DEPLETION BROADENING OF AN ELECTRON-BEAM-ASSISTED ETCH SPOT: SOLUTION KEY

QUESTION (25 marks)

Excess TaN absorber on an extreme-ultraviolet mask is removed by a stationary electron beam while XeF₂ is supplied as the precursor gas. The beam is Gaussian with full width at half maximum F. Adsorbed precursor is replenished from the gas, desorbs, and is consumed by electron-driven events. There is no surface diffusion. Show that the full width at half maximum W of the etch-rate profile is

W = F √[log₂(2 + K)],

where K is the peak electron-driven loss frequency divided by the sum of the refill and desorption frequencies.

(a) Derive the result from the precursor balance. (8 marks)
(b) Derive it again from the waiting time between etch events at one adsorption site. (8 marks)
(c) State what each route assumes. (4 marks)
(d) Evaluate the width for a model repair step, and find the beam current that meets a width limit. (5 marks)

CONVENTIONS

r is the distance from the beam axis. The electron flux, in electrons per area and time, is

f(r) = f₀ g(r), with g(r) = exp(−4 ln2 · r²/F²) = 2^(−4r²/F²).

Since g(0) = 1 and g(F/2) = 1/2, F is the full width at half maximum of the beam.

The surface has n₀ adsorption sites per area, and each holds at most one precursor molecule. Three frequencies describe a site:

a = sJ/n₀, the refill frequency of an empty site, where J is the precursor flux from the gas and s is the sticking probability on an empty site;
d = 1/τ, the desorption frequency of an adsorbed molecule, where τ is its mean residence time without the beam;
u(r) = σf(r) = u₀g(r), the electron-driven loss frequency of an adsorbed molecule, where σ is the cross-section and u₀ = σf₀.

Hence K = u₀/(a + d), a pure number. Each electron-driven event removes a mean volume V of absorber and leaves its site empty. The etch rate R(r) is the depth removed per time.

(a) FIRST DERIVATION: LOCAL PRECURSOR BALANCE

Step 1. The balance. Let n(r,t) be the number of adsorbed molecules per area. Empty sites number n₀ − n per area, so

∂n/∂t = a(n₀ − n) − dn − u(r)n.

No term couples different radii, because there is no surface diffusion. At each r this is a linear first-order equation in time.

Step 2. Its solution. With Λ = a + d + u(r) and starting density nᵢ,

n(r,t) = nₛ + (nᵢ − nₛ) exp(−Λt), nₛ(r) = a n₀/(a + d + u(r)).

Because Λ is positive, n tends to the steady density nₛ from any starting density.

Step 3. The etch rate. Electron-driven events occur u nₛ times per area and time, and each removes the volume V. Therefore

R(r) = V u nₛ = V n₀ a u/(a + d + u).

Dividing numerator and denominator by a + d, and using u = u₀g, gives

R(r) = V n₀ a · Kg/(1 + Kg).

Step 4. The maximum. The derivative of g/(1 + Kg) with respect to g is 1/(1 + Kg)², which is positive. As g falls steadily with r, so does R. The maximum is therefore at r = 0, where g = 1, and each fraction of it between 0 and 1 is reached at one radius.

Step 5. The half-maximum condition. Let rₕ be the radius at which R is half its central value, and let gₕ = g(rₕ). Then

gₕ/(1 + Kgₕ) = 1/[2(1 + K)].

Cross-multiplication gives 2(1 + K)gₕ = 1 + Kgₕ. Collecting the terms in gₕ gives (2 + K)gₕ = 1, so

gₕ = 1/(2 + K).

Step 6. The width. Inserting the beam profile,

2^(−4rₕ²/F²) = 1/(2 + K), hence 4rₕ² = F² log₂(2 + K).

Since W = 2rₕ,

W = F √[log₂(2 + K)].

Check by factors. At rₕ the electron flux is 1/(2 + K) of its central value. The precursor density there, relative to the centre, is

nₛ(rₕ)/nₛ(0) = (1 + K)/(1 + Kgₕ) = (2 + K)/2.

The product of the two factors is 1/2, as required. The second factor exceeds 1 for K > 0: the centre is more depleted than the flank, and this moves the half-rate radius outward.

(b) SECOND DERIVATION: WAITING TIME AT ONE SITE

Step 1. The events. Follow one site at radius r. It is either empty or occupied. An empty site is filled after an exponentially distributed time of mean 1/a. An occupied site is emptied by whichever comes first of two independent exponential clocks, desorption with frequency d and an electron-driven event with frequency u. The first of the two acts after a mean time 1/(d + u), and it is desorption with probability d/(d + u).

Step 2. The mean waiting time. Let T be the mean time to the next etch event from an empty site, and S the same from an occupied site. Conditioning on the next change of state gives

T = 1/a + S,
S = 1/(d + u) + [d/(d + u)] T.

Both means are finite, because each occupation ends in an etch event with the positive probability u/(d + u). Substituting S into the first equation gives

T · u/(d + u) = 1/a + 1/(d + u) = (a + d + u)/[a(d + u)].

Multiplication by (d + u)/u gives

T(r) = (a + d + u)/(au) = 1/a + (a + d)/[a u(r)].

The first term does not depend on the beam. The second is inversely proportional to the local electron flux.

Step 3. From time to rate. An etch event leaves the site empty, so the waiting times between successive events are independent and have the same distribution. By the elementary renewal theorem, the long-run number of events per time at the site is 1/T(r). With n₀ sites per area and a volume V per event,

R(r) = V n₀/T(r).

Step 4. Half the rate means twice the time. As r grows, u falls and T rises steadily, so the rate has its maximum on the axis and one half-rate radius rₕ. With uₕ = u(rₕ), the condition T(rₕ) = 2T(0) reads

1/a + (a + d)/(a uₕ) = 2/a + 2(a + d)/(a u₀).

Subtract 1/a from both sides and multiply by a u₀/(a + d):

u₀/uₕ = u₀/(a + d) + 2 = K + 2.

Step 5. The width. For the Gaussian beam, ln(u₀/uₕ) = 4 ln2 · rₕ²/F² = ln2 · W²/F². Hence

W²/F² = ln(2 + K)/ln2 = log₂(2 + K),

which is the required result. This route solves no equation for the precursor density.

(c) WHAT EACH ROUTE ASSUMES

Premises common to both routes:

1. The electron-driven loss frequency is proportional to the local flux of the Gaussian beam.
2. a, d, σ, n₀ and V have the same values over the whole spot.
3. A site holds at most one molecule, and molecules do not move between sites.
4. Absorber is removed by electron-driven events alone, and the site is free at once after each event.
5. The beam is stationary.

Premises of the balance route: The precursor is described by a density n, with each loss proportional to n and the refill proportional to n₀ − n. The etch rate is the rate at a given moment, taken after the starting transient has decayed. Both nᵢ and nₛ lie between 0 and n₀, and Λ is at least a + d. The deviation from the steady density is therefore at most n₀ exp[−(a + d)t] at every radius.

Premises of the waiting-time route: A site is described by random changes of state with exponential waiting times, whose frequencies do not depend on neighbouring sites. The etch rate is the number of events divided by the exposure time, in the limit of long exposure.

The two definitions of the rate agree. Integrating V u n from part (a) over an exposure time t gives the depth

R t + V u (nᵢ − nₛ)[1 − exp(−Λt)]/Λ.

The second term stays bounded, so depth divided by time tends to R.

(d) MODEL REPAIR STEP

Data. The beam has F = 10 nm and current I = 20 pA. The surface parameters are assumed values of the model: s = 0.5, J = 2 × 10¹⁷ cm⁻² s⁻¹, n₀ = 5 × 10¹⁴ cm⁻², τ = 1 ms and σ = 10⁻¹⁶ cm². The results below are therefore those of the model.

Peak flux. With q the elementary charge, the flux integrated over the surface must equal I/q:

∫₀^∞ f(r) 2πr dr = πF²f₀/(4 ln2) = I/q, so f₀ = 4 ln2 · I/(πqF²).

This gives f₀ = 1.10 × 10²⁰ cm⁻² s⁻¹.

Frequencies:

a = sJ/n₀ = 200 s⁻¹
d = 1/τ = 1000 s⁻¹
u₀ = σf₀ = 1.10 × 10⁴ s⁻¹

Width. These frequencies give K = u₀/(a + d) = 9.18. Then W/F = 1.87 and W = 18.7 nm.

Check through the waiting times. On the axis T = 5.54 ms. At r = W/2 the same formula gives T = 11.1 ms, twice the axial value.

Time to reach the steady state. By the bound in part (c), the deviation from the steady density is at most 0.01 n₀ at every radius after the time ln(1/0.01)/(a + d) = 3.84 ms.

Current for a width limit. Let the repair allow W/F of at most ρ = 1.2. Since W rises with K, solving the result for K gives

K ≤ 2^(ρ²) − 2 = 0.713.

At fixed F, a and d, K is proportional to I. The largest allowed current is therefore

I₂ = I · 0.713/9.18 = 1.55 pA.

Cost in etch rate. From part (a), the central rate is proportional to K/(1 + K). At I₂ it is 0.462 of its value at the original current, while the current is 0.0777 of the original. The central rate falls by the smaller factor because the reduced current also relieves the depletion at the centre.

Scaling. Each doubling of 2 + K adds 1 to (W/F)². As K tends to 0, W tends to F. The etch spot is twice as wide as the beam when 2 + K = 2⁴, that is, at K = 14.

K, on a logarithmic axis, is the only quantity on which the plotted ratio W/F depends. The curve starts close to 1, where depletion is weak, and climbs as K grows. The marked points show the repair step at the original current, with K = 9.18, and at the current I₂ that just meets the width limit, with K = 0.713.

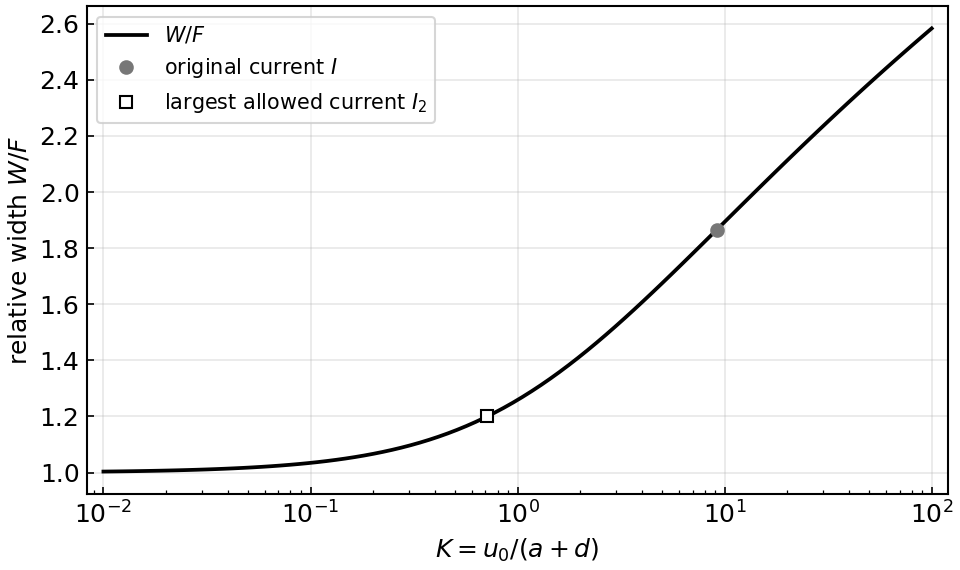

